## Response of a ternary eutectic

**Question.** Three metals A, B and C form an ideal melt and crystallise as pure, mutually insoluble solids. How does the ternary eutectic temperature $T_E$ respond to a change in a melting point, a melting enthalpy or the number of components?

**Premises and result.** Pressure is fixed, $x_i$ is the mole fraction in the melt, and each molar melting enthalpy $h_i>0$ is independent of temperature. Melting pure $i$ then changes the molar Gibbs energy by $h_i(1-T/T_i)$, where $T_i$ is its melting point. Equality of the chemical potentials of $i$ in solid and melt requires $RT\ln x_i=-h_i(1-T/T_i)$, so the primary surface is

$$x_i(T)=\exp\left[-\frac{h_i}{R}\left(\frac1T-\frac1{T_i}\right)\right].$$

On a valley, where solids $i$ and $j$ coexist with melt, $T$ fixes both $x_i$ and $x_j$; the third fraction is the remainder. At the eutectic all three solids are present:

$$S(T_E)=\sum_i x_i(T_E)=1.$$

$S$ increases with $T$, tends to 0 as $T\to0$, and exceeds 1 at the lowest melting point. Hence there is one root, below all three melting points.

**Reasoning.** A change that lowers the saturation fractions at fixed $T$ makes $S<1$ at the old eutectic, so $T_E$ must rise.

- Raising $T_i$ at fixed $h_i$ lowers $x_i(T)$: $T_E$ rises.
- Raising $h_i$ at fixed $T_i$ also lowers $x_i(T)$ for $T<T_i$: $T_E$ rises.
- A solute held at mole fraction $y$ in the melt, mixing ideally and absent from the solids, changes the condition to $S=1-y$: $T_E$ falls.
- Removing C deletes a positive term from $S$: the eutectic temperature rises to that of A–B. The same argument for A or B places $T_E$ below every binary eutectic.

**Size.** Let $\bar h=\sum_i x_ih_i$ at $T_E$. Since $dS/dT=\bar h/(RT_E^2)$ there, differentiating the eutectic condition gives

$$\frac{\partial T_E}{\partial T_i}=\frac{x_ih_i}{\bar h}\left(\frac{T_E}{T_i}\right)^2,\qquad
\frac{\partial T_E}{\partial\ln h_i}=-\frac{RT_E^2}{\bar h}\,x_i\ln x_i,\qquad
\left.\frac{\partial T_E}{\partial y}\right|_{y=0}=-\frac{RT_E^2}{\bar h}.$$

For the removal of C, linearising $x_A+x_B=1$ about the old $T_E$ gives $\Delta T\approx x_CRT_E^2/(x_Ah_A+x_Bh_B)$.

**Calculation.** The model alloy has these assumed parameters:

| | A | B | C |
|---|---|---|---|
| $T_i$ (K) | 300 | 430 | 500 |
| $h_i$ (kJ/mol) | 5.5 | 3.5 | 7 |

The root is $T_E=$ 223.5 K, with $x_A=$ 0.470, $x_B=$ 0.405 and $x_C=$ 0.125. Each change below starts from this state; the last column solves the changed eutectic condition without linearisation.

| Change | Linear shift (K) | Full shift (K) |
|---|---|---|
| $T_A$ raised by 10 K | 2.95 | 2.84 |
| $T_C$ raised by 10 K | 0.36 | 0.35 |
| $h_A$ raised by 10% | 3.02 | 2.86 |
| Solute at $y=$ 0.02 | -1.70 | -1.71 |
| C removed | 12.93 | 12.74 |

The signs agree with the reasoning. Equal increases in melting point act more strongly through A than through C, because A has both the larger enthalpy share $x_ih_i/\bar h$ and the larger ratio $T_E/T_i$. Both factors are below 1, so the eutectic temperature rises by less than the melting point that was changed.

The plot below shows the shift of $T_E$ when either $T_A$ or $T_C$ alone is raised, with the other melting points and all melting enthalpies held at the values of the model alloy. The response to A is much the stronger throughout. Both full curves bend below their linear estimates, which therefore overstate the rise increasingly as the change grows.

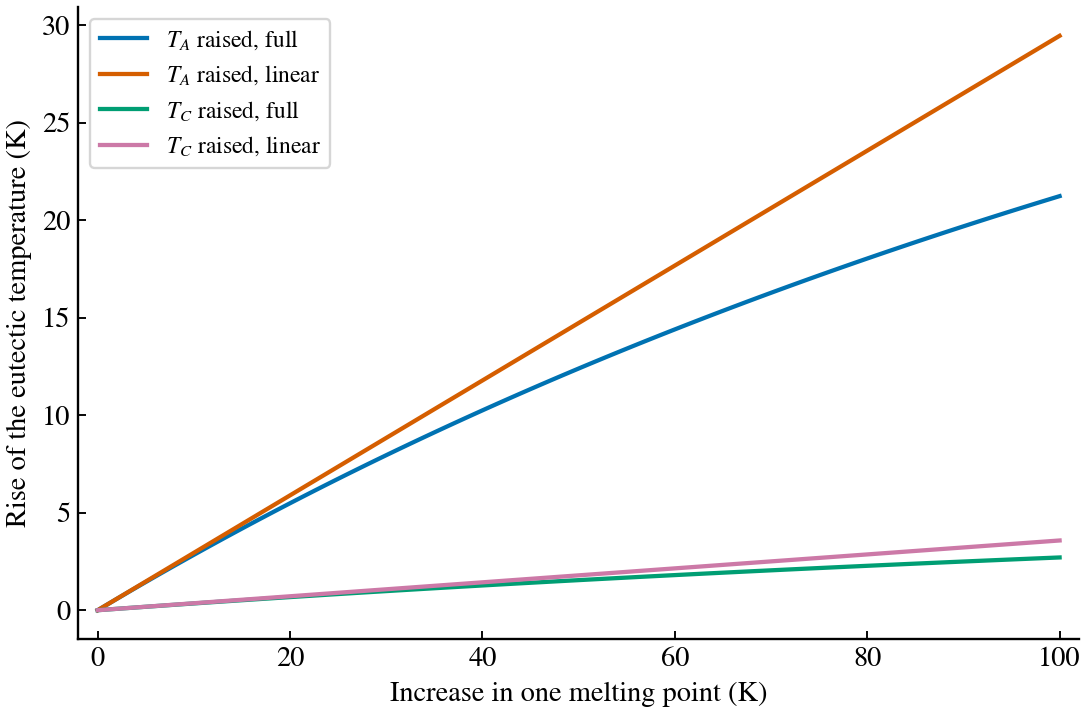

